\section*{Complete extinction in an add-drop ring: limits and scaling}

\subsection*{Model and dimensionless groups}
Take a linear, single-mode ring without backscattering, of radius $R$, length $L=2\pi R$ and uniform power attenuation coefficient $\alpha>0$. Two lossless point couplers sit half a turn apart, with real through amplitudes $0<t_j<1$ and cross amplitudes $i\kappa_j$, where $\kappa_j^2=1-t_j^2$. Coupler 1 receives unit input; the add port is unlit. Propagation over one turn multiplies the field by $ae^{i\phi}$, with $a=e^{-\alpha L/2}$. Loss, couplings and group index $n_g$ are frequency independent.

The ring field leaving coupler 1 obeys $b=i\kappa_1+t_1t_2ae^{i\phi}b$. The through field is $t_1+i\kappa_1t_2ae^{i\phi}b$ and the drop field is $i\kappa_2\sqrt{a}\,e^{i\phi/2}b$. Four dimensionless groups therefore suffice: $\phi$, $g_1=-\ln t_1$, $g_2=-\ln t_2$ and $\ell=-\ln a=\pi\alpha R$. Eliminating $b$ gives the through and drop powers
\begin{equation}\label{eq:ports}
T=\frac{\sinh^2(\delta/2)+\sin^2(\phi/2)}{\sinh^2(G/2)+\sin^2(\phi/2)},\qquad
D=\frac{\sinh g_1\sinh g_2}{\sinh^2(G/2)+\sin^2(\phi/2)},
\end{equation}
where $G=g_1+g_2+\ell$ and $\delta=g_1-g_2-\ell$.

\subsection*{Balance}
The through port goes dark when both numerator terms vanish: on resonance ($\phi$ a multiple of $2\pi$) and at $g_1=g_2+\ell$. Then
\begin{equation}\label{eq:balance}
t_1=at_2,\qquad
D=D_0=\frac{a(1-t_2^2)}{1-t_1^2}=\frac{\sinh g_2}{\sinh(g_2+\ell)}.
\end{equation}
Loss makes $t_1<t_2$, so $D_0<a<1$.

\subsection*{Limits and crossovers}
Maintain balance while varying loss or drop coupling. Taylor expansion of Eq.~\eqref{eq:balance} in $\ell$, $g_2$, $a$ and $t_2$, respectively, gives
\begin{equation}
D_0=\begin{cases}
1-\ell\coth g_2+\cdots, & \ell\ll\tanh g_2,\\
(g_2/\sinh\ell)\,(1-g_2\coth\ell+\cdots), & g_2\ll\tanh\ell,\\
a\kappa_2^2\,(1+a^2t_2^2+\cdots), & \ell\gg1,\\
a\,[1-(1-a^2)t_2^2+\cdots], & g_2\gg1.
\end{cases}
\end{equation}
Strong coupling thus approaches the ceiling $a$, the power transmission of half a turn.

Define the crossover between coupling-dominated and loss-dominated operation by $D_0=1/2$. Since $1/D_0=\cosh\ell+\coth g_2\sinh\ell$, it lies at
\begin{equation}
\tanh g_2=\frac{\sinh\ell}{2-\cosh\ell},
\end{equation}
which has a positive solution for $a>1/2$. For small loss, $g_2=\ell+\ell^3+\cdots$. At fixed $\alpha$ and $g_2$, the crossover radius is
\begin{equation}
R_{1/2}=\frac{\operatorname{arsinh}(2\sinh g_2)-g_2}{\pi\alpha}.
\end{equation}

\subsection*{Bandwidth}
At balance $G/2=g_1$, so for $\sinh g_1\le1$ the drop peak has full width at half maximum
\begin{equation}
\Delta\phi=4\arcsin(\sinh g_1)=4g_1\left(1+g_1^2/3+\cdots\right).
\end{equation}
For stronger coupling, $D$ stays above half its peak. With $d\phi/d\omega=n_gL/c$, the loaded quality factor at vacuum wavelength $\lambda$ is $Q=\omega/\Delta\omega=2\pi n_gL/(\lambda\Delta\phi)$. Defining the intrinsic value $Q_i=2\pi n_g/(\alpha\lambda)$ gives, to leading order for $g_1\ll1$,
\begin{equation}\label{eq:q}
D_0\simeq1-\frac{\ell}{g_1}\simeq1-\frac{2Q}{Q_i}.
\end{equation}
At fixed $Q$ the radius cancels, and the crossover becomes $Q\simeq Q_i/4$.

\subsection*{Imbalance}
On resonance, for $|\delta|\ll\tanh(g_2+\ell)$, Eq.~\eqref{eq:ports} gives
\begin{equation}
T=\frac{\delta^2}{4\sinh^2(g_2+\ell)}\left[1-\delta\coth(g_2+\ell)+\cdots\right].
\end{equation}
Leakage is quadratic in the coupling error. Far from balance, $T\to1$ as $g_1\to0$ and $T\to a^2t_2^2$ as $g_1\to\infty$. Identical couplers have $\delta=-\ell$ and cannot give complete extinction.

\subsection*{A silicon nitride filter}
Model a ring with $R=50\,\mu$m, resonant at $\lambda=1550$ nm. Assume $n_g=2$, a loss of 1 dB/cm and $\kappa_2^2=0.05$; the following results belong to this model.

Here $\ell=0.00362$ and $g_2=0.0256$. Balance requires $\kappa_1^2=0.0568$ and delivers $D_0=0.876$, an insertion loss of 0.573 dB; the first-order low-loss expansion gives $0.859$. With $Q=2.18 \times 10^{4}$ and $Q_i=3.52 \times 10^{5}$, Eq.~\eqref{eq:q} gives $0.876$.

The design is coupling-dominated: reaching the crossover takes a reduction of $\kappa_2^2$ to $0.00721$ or an increase of $R$ to $354\,\mu$m.

The plot below shows $D_0$ against $\kappa_2^2$ at $R=50\,\mu$m for losses of 0.1, 1 and 10 dB/cm, with $\kappa_1^2$ adjusted to keep the balance of Eq.~\eqref{eq:balance}. Each curve rises through the crossover $D_0=1/2$ near $\kappa_2^2\simeq2\ell$ and approaches its ceiling $a$, so ten times the loss needs about ten times the coupling to reach the crossover. The model filter, at $\kappa_2^2=0.05$, lies on the upper shoulder of the middle curve.

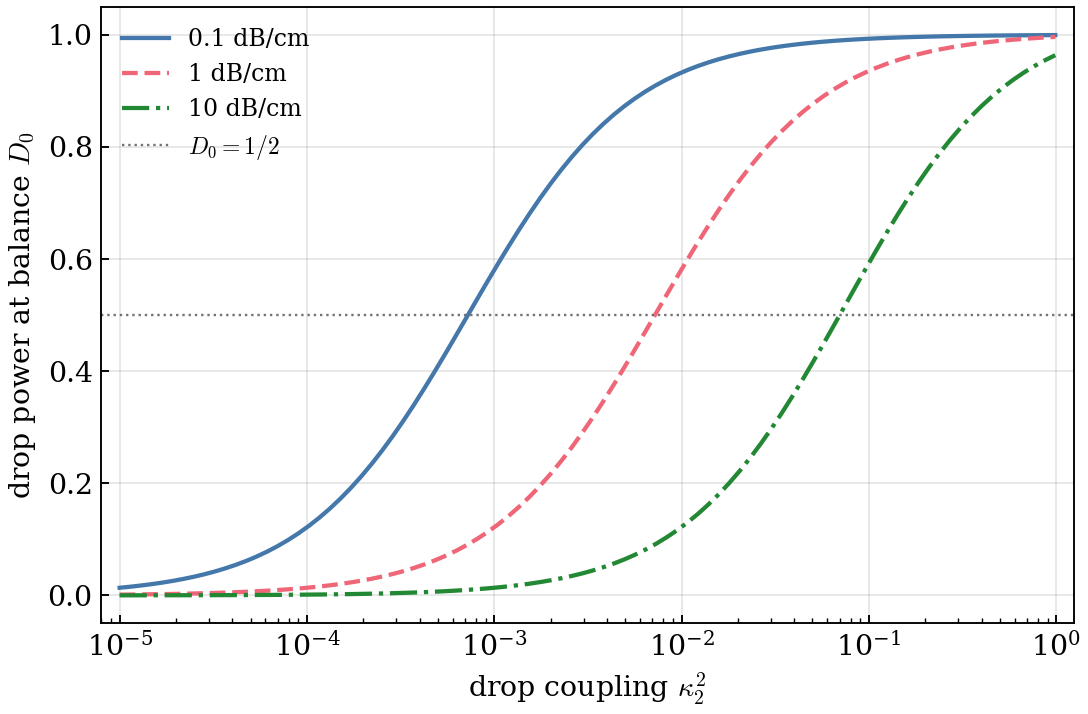

By Eq.~\eqref{eq:ports}, a resonant suppression $-10\log_{10}T$ of at least 30 dB requires $\kappa_1^2$ between $0.0535$ and $0.0604$. Identical couplers, $\kappa_1^2=0.05$, fall outside this window and give 23.6 dB.